Fastest cyclic etching of tungsten: the optimum oxide depth per cycle

PROBLEM

A flat tungsten film is thinned by repeating four steps: an oxidation of adjustable length t, a purge of length t_p = 5 s, a fluorination of length t_f = 10 s that removes the oxide, and a second purge of length t_p. The time per cycle that is not spent oxidising is the overhead,

t₀ = 2t_p + t_f = 20 s.

Treat the film as a model system with these premises.

1. Each oxidation starts on bare metal and grows a uniform planar oxide, whose thickness x is a continuous variable.

2. The oxidant has a fixed concentration C₀ just inside the outer surface of the oxide. It crosses the oxide with a constant diffusivity D and is consumed at the metal by a first-order reaction with rate constant k. Transport is quasi-steady, meaning that the flux is the same at every depth in the oxide. Forming a unit volume of oxide takes N oxidant molecules.

3. The two combinations of these constants that enter the result have the assumed values A = 2D/k = 0.8 nm and B = 2DC₀/N = 0.1 nm²/s.

4. An oxide of thickness x consumes a metal thickness x/φ, with an assumed ratio φ = 3.

5. Fluorination turns the oxide into volatile products at an assumed constant speed v = 0.5 nm/s and stops at the metal. Nothing grows and nothing is removed during the purges.

All numerical results rest on these assumed parameters, so they describe the model and are not data for tungsten. The cycle is required to remove all of its oxide before the next oxidation begins.

(a) Derive the growth law x² + Ax = Bt and the mean etch rate of the metal.

(b) Find the oxide depth and the oxidation time that maximise the mean etch rate, and find that rate. What changes if A is doubled at fixed B?

(c) Find the range of oxidation times over which the rate is at least a fraction f = 0.95 of its maximum. Tabulate the rate for t = 5, 15, 60, 120 and 240 s.

(d) A metal thickness H = 5 nm is to be removed in a whole number of complete cycles. Find the fastest recipe.

(e) Repeat the optimisation of (b) for a cycle whose fluorination step ends as soon as the oxide is gone.

SOLUTION

(a) Growth law and mean etch rate

Let Cᵢ be the oxidant concentration at the metal, and count the flux J as positive towards the metal. By premise 2 the diffusive flux equals the rate of consumption per unit area:

J = D(C₀ − Cᵢ)/x = kCᵢ.

Solving gives Cᵢ = DC₀/(D + kx), and therefore J = DC₀/(x + D/k). The oxide thickens according to N dx/dt = J. With the definitions of A and B this becomes

dx/dt = B/(2x + A).   (1)

Multiply by 2x + A and integrate from x = 0 at t = 0, as premise 1 requires:

x² + Ax = Bt.   (2)

Each term has the unit nm². The oxidation time needed for a given depth, and the positive root for the depth at a given time, are

t = x²/B + Ax/B,   x = [√(A² + 4Bt) − A]/2.   (3)

The part x²/B of the time contains D and not k, and is the cost of diffusion. The part Ax/B = Nx/(kC₀) contains k and not D, and is the cost of the interface reaction. By (1) the depth rises steadily with t, so either x or t can serve as the variable to be optimised.

The fluorination step can remove an oxide no thicker than

x_max = v t_f = 0.5 nm/s × 10 s = 5 nm,

which by (3) is grown in 290 s. For 0 < x ≤ x_max every cycle returns the surface to bare metal, so all cycles are alike. Each removes a metal thickness d = x/φ, the etch per cycle, and lasts t + t₀. The mean etch rate of the metal is then

R = d/(t + t₀) = Bx/[φ(x² + Ax + Bt₀)].   (4)

(b) The optimum

Maximising R is the same as minimising 1/(φR), the process time spent per unit thickness of oxide. From (4),

1/(φR) = t₀/x + A/B + x/B.   (5)

Each term has the unit s/nm. The first is the overhead, which is shared over more oxide as x rises. The third is the diffusion cost, which rises with x. The second is the reaction cost, which is the same per nanometre however the etch is divided into cycles, and so cannot move the minimum.

Completing the square in (5) gives

1/(φR) = [A + 2√(Bt₀)]/B + [x − √(Bt₀)]²/(Bx).   (6)

For x > 0 the last term is positive except at x = √(Bt₀), where it vanishes. The rate therefore has a single maximum, at the depth

x* = √(Bt₀),   (7)

which is independent of A. An asterisk marks values at this optimum. Inserting (7) in (3) gives the oxidation time, and the first term of (6) gives the rate:

t* = t₀ + A√(t₀/B),   (8)

R* = B/[φ(A + 2√(Bt₀))].   (9)

At the optimum the diffusion part of the oxidation time, x*²/B, equals the overhead. The reaction part comes on top of it, so t* exceeds t₀ for any A > 0.

With the data of the problem,

x* = √(0.1 nm²/s × 20 s) = 1.41 nm,

t* = 20 s + 0.8 nm × 14.1 s/nm = 31.3 s.

The depth x* is below x_max = 5 nm, so the oxide is fully removed and (4) applies. The cycle lasts t* + t₀ = 51.3 s, and the etch per cycle is

d* = 1.41 nm / 3 = 0.471 nm.

Equation (9) gives

R* = 0.1 nm²/s / (3 × 3.63 nm) = 0.00919 nm/s = 0.551 nm/min.

The optimum can also be stated in terms of the growth speed. By (1), the oxide is growing at B/(A + 2x*) = 0.0276 nm/s when the oxidation ends, and by (9) this equals φR*. The oxidation should thus be stopped when the instantaneous growth speed has fallen to the mean speed x/(t + t₀) of the whole cycle.

Because the oxide is still growing at that moment, the etch per cycle depends on the timing. Equations (1) and (3) give

d(ln x)/d(ln t) = (x + A)/(2x + A),

which is 0.610 at x*. To first order, a relative error in the oxidation time produces this fraction of the same relative error in the etch per cycle.

Doubling A at fixed B corresponds to halving k. With A = 1.6 nm, equation (7) still gives x* = 1.41 nm. The time needed to reach that depth rises to 42.6 s by (8), and the maximum rate falls to 0.452 nm/min by (9).

If the fluorination step were so short that x_max < x*, the depth (7) would not be allowed. The derivative of (5) with respect to x is 1/B − t₀/x², which is negative for x < x*. The rate then rises throughout the allowed range, and the fastest cycle with full removal has x = x_max.

(c) Width of the maximum

Introduce the pure numbers u = x/x* and a = A/x*. Since t₀ = x*²/B, equation (5) becomes 1/(φR) = (x*/B)(1/u + a + u). Dividing its value at u = 1 by its value at general u gives

R/R* = (a + 2)/(a + u + 1/u).   (10)

This is unchanged when u is replaced by 1/u. A layer that is too thick by some factor therefore costs as much rate as a layer that is too thin by the same factor.

The condition R/R* ≥ f is equivalent to u + 1/u ≤ w, where

w = (a + 2)/f − a.

For f < 1 we have w > 2, so the quadratic u² − wu + 1 = 0 has two positive roots, and the condition holds between them:

u₋ = [w − √(w² − 4)]/2,   u₊ = [w + √(w² − 4)]/2.   (11)

Here a = 0.8 nm / 1.41 nm = 0.566 and w = 2.135, which give u₋ = 0.694 and u₊ = 1.44. The oxide depth may lie between 0.981 nm and 2.04 nm, both below x_max. By (3), the corresponding range of oxidation times is

17.5 s ≤ t ≤ 57.8 s.

Relative to t*, the oxidation can be shortened by 13.8 s or lengthened by 26.5 s before the rate drops below the fraction f of its maximum.

The table follows from (3) and (4), with the optimum inserted as the third row. Every row has x < x_max.

t (s)     x (nm)     d (nm)     R (nm/min)     R/R*
5.0       0.412      0.137      0.330          0.599
15.0      0.888      0.296      0.508          0.921
31.3      1.414      0.471      0.551          1
60.0      2.082      0.694      0.520          0.944
120.0     3.087      1.029      0.441          0.800
240.0     4.515      1.505      0.347          0.630

The last row removes 3.19 times as much metal per cycle as the optimum does, but its cycle is 5.07 times as long, so its mean rate is lower.

(d) A whole number of cycles

Removing the metal thickness H requires a total oxide thickness

X = φH = 3 × 5 nm = 15 nm.

Let n cycles grow the thicknesses x₁, …, xₙ, whose sum is X. Adding the oxidation times (3) and the n overheads gives the total time

Θ = nt₀ + AX/B + (Σxⱼ²)/B.

Since Σxⱼ² = X²/n + Σ(xⱼ − X/n)², the time at fixed n is least when all the layers have the same thickness X/n. For equal layers,

Θ(n) = nt₀ + AX/B + X²/(nB).   (12)

Define ν = X/x*, the number of cycles that the optimum of (b) would need if fractions of a cycle were allowed. Using x*² = Bt₀, the change in total time on adding one cycle is

Θ(n + 1) − Θ(n) = t₀[1 − ν²/(n(n + 1))].   (13)

This difference increases with n. The total time therefore falls until the difference stops being negative, and the best choice is the smallest whole number n with n(n + 1) ≥ ν². Like x*, this number is independent of A.

Here ν = 15 nm / 1.41 nm = 10.61 and ν² = 112.5, so n = 11. Each cycle grows X/n = 1.36 nm of oxide, which is below x_max, and removes 0.455 nm of metal. By (3) the oxidation step lasts 29.5 s. The three terms of (12) add up to

Θ = 220.0 s + 120.0 s + 204.5 s = 544.5 s.

One cycle fewer takes 545.0 s, and one cycle more takes 547.5 s. No cycle etches faster than R*, so H/R* = 544.3 s is a lower bound on the time. The restriction to whole cycles adds 0.28 s to this bound.

(e) Fluorination that ends when the oxide is gone

By premise 5 the fluorination now lasts x/v, and the fixed part of the overhead shrinks to the two purges, t₀′ = 2t_p = 10 s. A prime marks values for this cycle. Its length is t + x/v + t₀′, so (5) is replaced by

1/(φR) = t₀′/x + (A + B/v)/B + x/B.   (14)

This has the form of (5), with t₀′ in place of t₀ and A + B/v in place of A. A removal time proportional to depth is thus a constant cost per nanometre, like the interface reaction, and does not enter the optimum depth. Completing the square as in (6) gives

x′ = √(Bt₀′) = √(0.1 nm²/s × 10 s) = 1 nm.

The oxide still grows according to (2), so the oxidation time contains A itself:

t′ = t₀′ + A√(t₀′/B) = 18 s.

The fluorination takes x′/v = 2 s, the whole cycle takes 30 s, and the etch per cycle is x′/φ = 0.333 nm. The maximum rate is

R′ = B/[φ(A + B/v + 2x′)] = 0.1 nm²/s / (3 × 3 nm) = 0.667 nm/min.

In this model, ending the fluorination when the oxide is gone lowers the best oxide depth from 1.41 nm to 1 nm and raises the maximum mean etch rate by a factor of 1.21.

Compared with a fixed fluorination time of 10 s, ending the step when the oxide is gone gives a higher rate at every depth below x_max = 5 nm, where the two cycles become the same. The plot shows R against x from (5) and (14), with A = 0.8 nm, B = 0.1 nm²/s, φ = 3, v = 0.5 nm/s and t_p = 5 s, together with the fixed-time cycle for A doubled to 1.6 nm. Doubling A lowers the peak but leaves it at x* = 1.41 nm, whereas the smaller fixed overhead moves it to x′ = 1 nm.

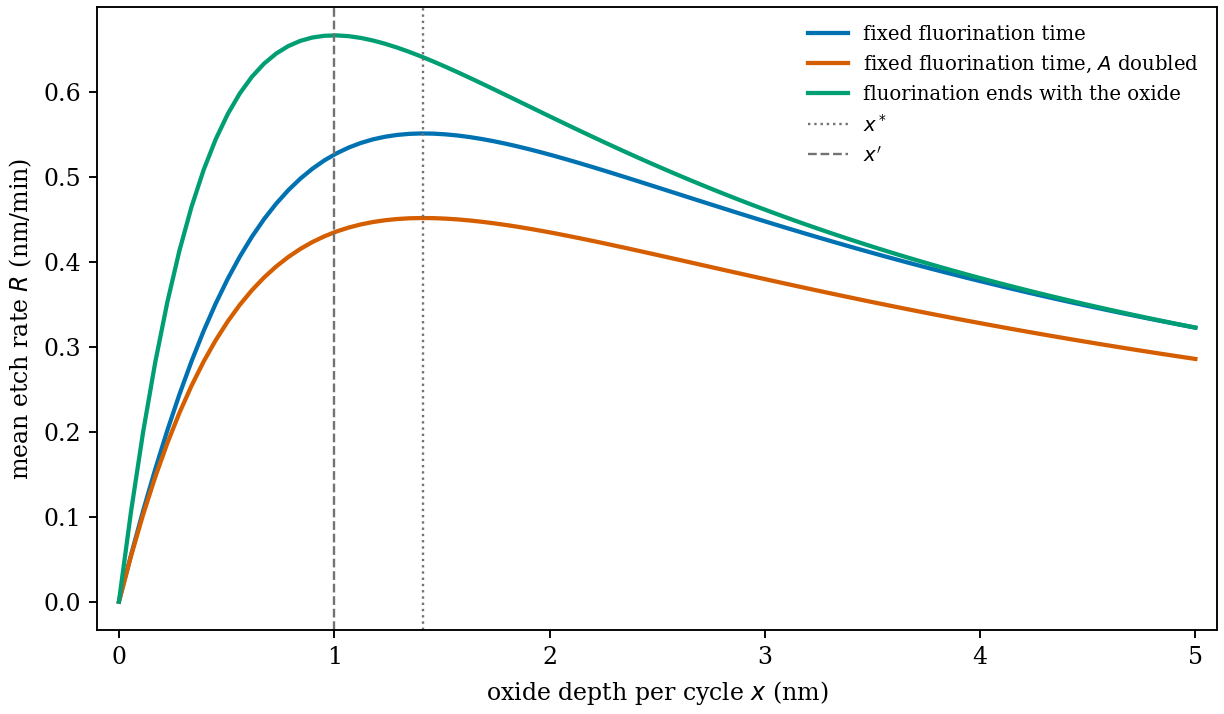

